**Conventions.** Every coordinate is mass-weighted, $x=\sqrt{m}\,X$ for a displacement $X$ of a mass $m$, so velocities enter the kinetic energy with unit coefficient. The vector $r=(r_1,r_2)$ holds two large-amplitude coordinates and $Q=(Q_1,\dots,Q_N)$ the bath coordinates. A superscript $T$ marks a transpose, $1$ is also the unit matrix of the required size, and $\partial_i=\partial/\partial r_i$. The potential is

$$V(r,Q)=V_0(r)-f(r)^TQ+\tfrac12 Q^TK(r)Q ,$$

with smooth $V_0$, $f$, $K$ and a symmetric, positive definite $K(r)$.

## Problem 1. The relaxed potential

Minimise $V$ over the bath at fixed $r$, and relate the stationary points of the result to those of $V$.

**Solution.** The condition $\partial V/\partial Q=-f+KQ=0$ gives

$$Q_0(r)=K^{-1}f .$$

Since $KQ_0=f$, completing the square gives

$$V=V_{\rm rel}(r)+\tfrac12(Q-Q_0)^TK(Q-Q_0),\qquad V_{\rm rel}=V_0-\tfrac12f^TK^{-1}f .$$

The quadratic term is positive unless $Q=Q_0$, so $V_{\rm rel}$ is the minimum. Differentiating $V_{\rm rel}(r)=V(r,Q_0(r))$, the contribution through $Q_0$ vanishes because $\partial V/\partial Q=0$ there:

$$\partial_iV_{\rm rel}=\partial_iV_0-(\partial_if)^TQ_0+\tfrac12Q_0^T(\partial_iK)Q_0 .$$

Hence $r$ is a stationary point of $V_{\rm rel}$ if and only if $(r,Q_0(r))$ is a stationary point of $V$, and the two energies are equal.

## Problem 2. The induced metric

Find the kinetic energy of a motion that stays on the surface $Q=Q_0(r)$.

**Solution.** Let $J$ be the $N\times2$ matrix with columns $\partial_iQ_0$. Differentiating $KQ_0=f$ gives

$$\partial_iQ_0=K^{-1}\left[\partial_if-(\partial_iK)Q_0\right].$$

On the surface $\dot Q=J\dot r$, and therefore

$$T=\tfrac12\dot r^T\dot r+\tfrac12\dot Q^T\dot Q=\tfrac12\dot r^TG\,\dot r,\qquad G=1+J^TJ .$$

The squared length element is $ds^2=dr^TG\,dr$. Since $J^TJ$ has no negative eigenvalue, a path on the surface is at least as long as its projection on the $r$ plane.

## Problem 3. The Hamiltonian around the surface

Let the bath leave the surface by $q=Q-Q_0(r)$. Derive the classical Hamiltonian and separate the surface kinetic energy from it.

**Solution.** Now $\dot Q=\dot q+J\dot r$, and the momenta conjugate to $q$ and $r$ are

$$p=\dot q+J\dot r,\qquad P=\dot r+J^Tp .$$

Thus $\dot r=P-J^Tp$, and

$$H=\tfrac12|P-J^Tp|^2+\tfrac12|p|^2+V_{\rm rel}(r)+\tfrac12q^TKq .$$

The terms in $p$ are $\tfrac12p^TMp-p^TJP$ with $M=1+JJ^T$. Completing the square leaves $\tfrac12P^T(1-J^TM^{-1}J)P$. The matrix in brackets is $G^{-1}$, because

$$(1+J^TJ)(1-J^TM^{-1}J)=1+J^TJ-J^T(1+JJ^T)M^{-1}J=1 .$$

The result is

$$H=\tfrac12P^TG^{-1}P+V_{\rm rel}+\tfrac12(p-M^{-1}JP)^TM(p-M^{-1}JP)+\tfrac12q^TKq .$$

The first two terms describe motion on the relaxed surface with the metric of Problem 2.

## Problem 4. The adiabatic bath energy

Quantise the bath for slow motion on the surface. Which frequencies belong to the metric $G$?

**Solution.** Take $J$ and $K$ as constant first. The unitary operator $W=\exp(iq^TM^{-1}JP/\hbar)$ gives

$$W^\dagger pW=p+M^{-1}JP,\qquad W^\dagger rW=r-J^TM^{-1}q ,$$

and leaves $q$ and $P$ unchanged. The Hamiltonian becomes

$$W^\dagger HW=\tfrac12P^TG^{-1}P+V_{\rm rel}(r-J^TM^{-1}q)+\tfrac12p^TMp+\tfrac12q^TKq .$$

The adiabatic premise is that $V_{\rm rel}$, $J$ and $K$ may be held at their local values over the bath amplitude and over a bath period. The shift in the argument of $V_{\rm rel}$ is then dropped, and the bath obeys $\dot q=Mp$, $\dot p=-Kq$, so that $\ddot q=-MKq$. With bath quantum numbers $n_k$,

$$H_n=\tfrac12P^TG^{-1}P+V_{\rm rel}(r)+\sum_k\hbar\omega_k(r)\left(n_k+\tfrac12\right),$$

$$\omega_k^2=\text{eigenvalues of }(1+JJ^T)K .$$

These are also the eigenvalues of the symmetric matrix $K^{1/2}(1+JJ^T)K^{1/2}$, hence positive. The eigenvalues of $K$ alone are the squared frequencies with $r$ clamped. When $r$ is free, the bath vibration carries $r$ along, and the factor $1+JJ^T$ accounts for it.

A flat surface confirms this. For constant $V_{\rm rel}$, $J$ and $K$, the Hessian of $V$ in $(r,Q)$ is $L^TKL$ with $L=(-J,\,1)$. Its nonzero eigenvalues are those of $K^{1/2}LL^TK^{1/2}$, and $LL^T=1+JJ^T$.

## Problem 5. A product rule at stationary points

At a stationary point let $A$ be the Hessian of $V_{\rm rel}$. Compare the product of all squared normal frequencies with that of the separated description.

**Solution.** To second order in displacements from the stationary point, $V$ has the Hessian

$$\mathcal H=\begin{pmatrix}A+J^TKJ&-J^TK\\-KJ&K\end{pmatrix}=S^T\begin{pmatrix}A&0\\0&K\end{pmatrix}S,\qquad S=\begin{pmatrix}1&0\\-J&1\end{pmatrix}.$$

Since $\det S=1$, $\det\mathcal H=\det A\,\det K$. By Sylvester's law of inertia, $\mathcal H$ has as many negative eigenvalues as $A$, so a first-order saddle of $V_{\rm rel}$ is a first-order saddle of $V$.

In the separated description the surface modes have squared frequencies equal to the eigenvalues of $G^{-1}A$, and the bath modes those of $MK$. Sylvester's determinant identity gives $\det(1+J^TJ)=\det(1+JJ^T)$, so

$$\det(G^{-1}A)\,\det(MK)=\det A\,\det K=\det\mathcal H .$$

The separation therefore preserves the product of the squared frequencies. Pairing $G$ with the eigenvalues of $K$ alone would lose the factor $\det M$.

## Problem 6. Hydrogen transfer between two cages of a gate oxide

In a model gate oxide, a hydrogen atom of mass $m=$ 1.008 amu passes through a ring of the network from one cage to the next. The displacement $X$ runs along the passage and $Y$ across it. With an assumed half-distance $d=$ 2.0 Å between the cage minima, set $\xi=X/d$, $\eta=Y/d$ and $x_d=\sqrt m\,d$. Bath mode 1 opens the ring, and mode 2 shifts it sideways:

$$V_0=E_0(1-\xi^2)^2+U\eta^2,\qquad K=\mathrm{diag}(\omega_1^2,\omega_2^2),$$

$$f_1=\omega_1^2a_1(1-\xi^2),\qquad f_2=\omega_2^2a_2\eta .$$

Here $\omega_1,\omega_2$ are the clamped frequencies, and $a_i>0$ is fixed by the relaxation energy $\lambda_i=\tfrac12\omega_i^2a_i^2$. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| $E_0$ | 0.7 eV |
| $U$ | 1.0 eV |
| $\lambda_1$ | 0.4 eV |
| $\lambda_2$ | 0.2 eV |
| $\hbar\omega_1$ | 130 meV |
| $\hbar\omega_2$ | 110 meV |

Find the relaxed barrier, the metric and the length of the passage.

**Solution.** Problem 1 gives $Q_{0,1}=a_1(1-\xi^2)$, $Q_{0,2}=a_2\eta$ and

$$V_{\rm rel}=\Delta V\,(1-\xi^2)^2+(U-\lambda_2)\eta^2,\qquad \Delta V=E_0-\lambda_1 .$$

Both $\Delta V$ and $U-\lambda_2$ are positive here, so the minima lie at $\xi=\pm1$, $\eta=0$ and the saddle at $\xi=\eta=0$. With the bath frozen at its cage geometry $Q=0$ the barrier is $E_0=$ 0.7 eV. Relaxation of the ring lowers it to $\Delta V=$ 0.300 eV.

With $x=x_d\xi$ and $y=x_d\eta$ as the components of $r$,

$$J=\begin{pmatrix}-j\xi&0\\0&l\end{pmatrix},\qquad j=\frac{2a_1}{x_d},\quad l=\frac{a_2}{x_d},\qquad G=\begin{pmatrix}1+j^2\xi^2&0\\0&1+l^2\end{pmatrix}.$$

The values are $j=$ 0.443 and $l=$ 0.185. At a minimum the inertia along the passage is thus 1.20 times the bare one, while at the saddle it equals the bare one. The length from minimum to minimum along $\eta=0$ is

$$s=x_d\int_{-1}^{1}\sqrt{1+j^2\xi^2}\,d\xi=x_d\left[\sqrt{1+j^2}+\frac{\operatorname{arsinh}j}{j}\right],$$

which is 1.032 times the projected length $2x_d$.

## Problem 7. Adiabatic barrier and transfer rate

Add the zero-point energy of the bath, compare the separated frequencies with the full normal modes, and find the transfer rate at 400 K.

**Solution.** The matrix $(1+JJ^T)K$ is diagonal. On the axis $\eta=0$ the bath ground state gives

$$V_{\rm ad}(\xi)=\Delta V(1-\xi^2)^2+\tfrac12\hbar\omega_1\sqrt{1+j^2\xi^2}+\tfrac12\hbar\omega_2\sqrt{1+l^2}.$$

As a function of $u=\xi^2$ its second derivative is $2\Delta V-\hbar\omega_1j^4/[8(1+j^2u)^{3/2}]$. This is positive for the chosen parameters, because $\hbar\omega_1j^4/8<2\Delta V$. The maximum on $0\le u\le1$ therefore lies at an end point. Because $V_{\rm ad}(0)>V_{\rm ad}(1)$, it is at $\xi=0$, so the zero-point term does not move the bottleneck between the two minima. The energy difference between $\xi=0$ and $\xi=1$ is

$$\Delta V_{\rm ad}=\Delta V-\tfrac12\hbar\omega_1\left(\sqrt{1+j^2}-1\right),$$

or 0.2939 eV, a reduction by 6.09 meV. It arises although $K$ is constant.

At a minimum the second derivative of $V_{\rm rel}$ along $x$ is $\omega_x^2=8\Delta V/x_d^2$. The separated frequencies are $\omega_s=\omega_x/\sqrt{1+j^2}$ on the surface and $\omega_b=\omega_1\sqrt{1+j^2}$ in the bath. The full modes follow from the block of $\mathcal H$ for $(x,Q_1)$ at $\xi=1$,

$$\begin{pmatrix}\omega_x^2+\omega_1^2j^2&\omega_1^2j\\ \omega_1^2j&\omega_1^2\end{pmatrix}.$$

| Mode at the minimum | Separated, meV | Full Hessian, meV |
|---|---|---|
| Along the passage | 45.6 | 45.1 |
| Ring opening | 142 | 144 |

The clamped value $\hbar\omega_1=$ 130 meV lies further from the full ring mode than $\hbar\omega_b$ does.

The step from the clamped frequency $\omega_1$ to the separated frequency $\omega_b=\omega_1\sqrt{1+j^2}$ is plotted for the ring mode at the minimum, together with the full normal mode. Here $\hbar\omega_1$ varies at fixed $E_0=$ 0.7 eV, $\lambda_1=$ 0.4 eV, $d=$ 2.0 Å and $m=$ 1.008 amu, so that $j$ falls as $\omega_1$ rises. The separated curve lies between the other two throughout, and it approaches the full one as the ring mode becomes faster.

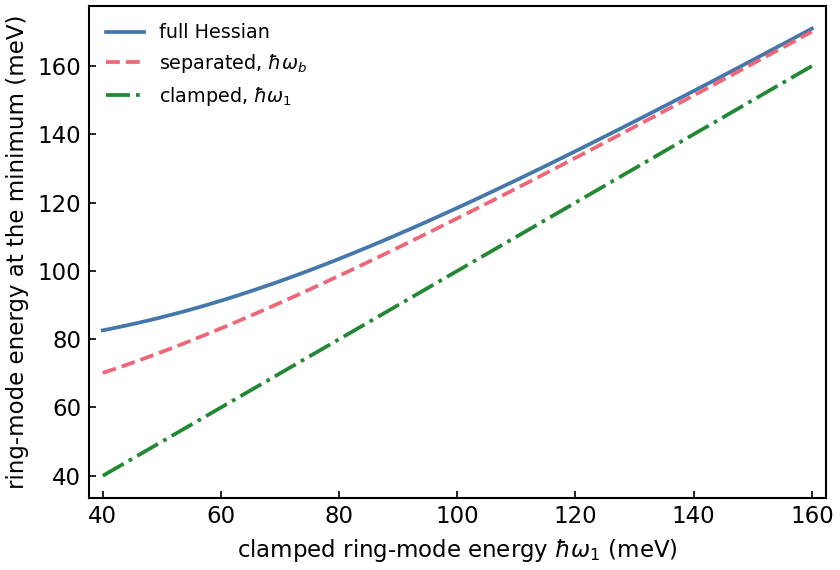

For the rate, assume thermal equilibrium in the initial cage, harmonic modes at the minimum and saddle, no recrossing of $\xi=0$, and classical motion across it. The $(y,Q_2)$ block is the same at both points and cancels. At the saddle $J_{11}=0$, so the ring mode has frequency $\omega_1$. With the harmonic partition function $[2\sinh(\hbar\omega/2k_BT)]^{-1}$ for each mode, transition-state theory gives

$$k=\frac{k_BT}{h}\,\frac{2\sinh(\hbar\omega_s/2k_BT)\,\sinh(\hbar\omega_b/2k_BT)}{\sinh(\hbar\omega_1/2k_BT)}\,e^{-\Delta V/k_BT}.$$

The exponent contains $\Delta V$ because the hyperbolic sines already contain the zero-point energies. The model rate is 2.36 × 10⁹ s$^{-1}$. Replacing $\omega_s,\omega_b$ by the full normal frequencies gives 2.39 × 10⁹ s$^{-1}$.

When $k_BT$ is large compared with every $\hbar\omega$, the prefactor tends to $\omega_s\omega_b/(2\pi\omega_1)=\omega_x/(2\pi)$. The full frequencies give the same limit, by the product rule of Problem 5. The larger inertia on the relaxed surface and the higher bath frequency then cancel in the classical rate, which is

$$k_{\rm cl}=\frac{1}{2\pi}\sqrt{\frac{8\,\Delta V}{m d^2}}\;e^{-\Delta V/k_BT}.$$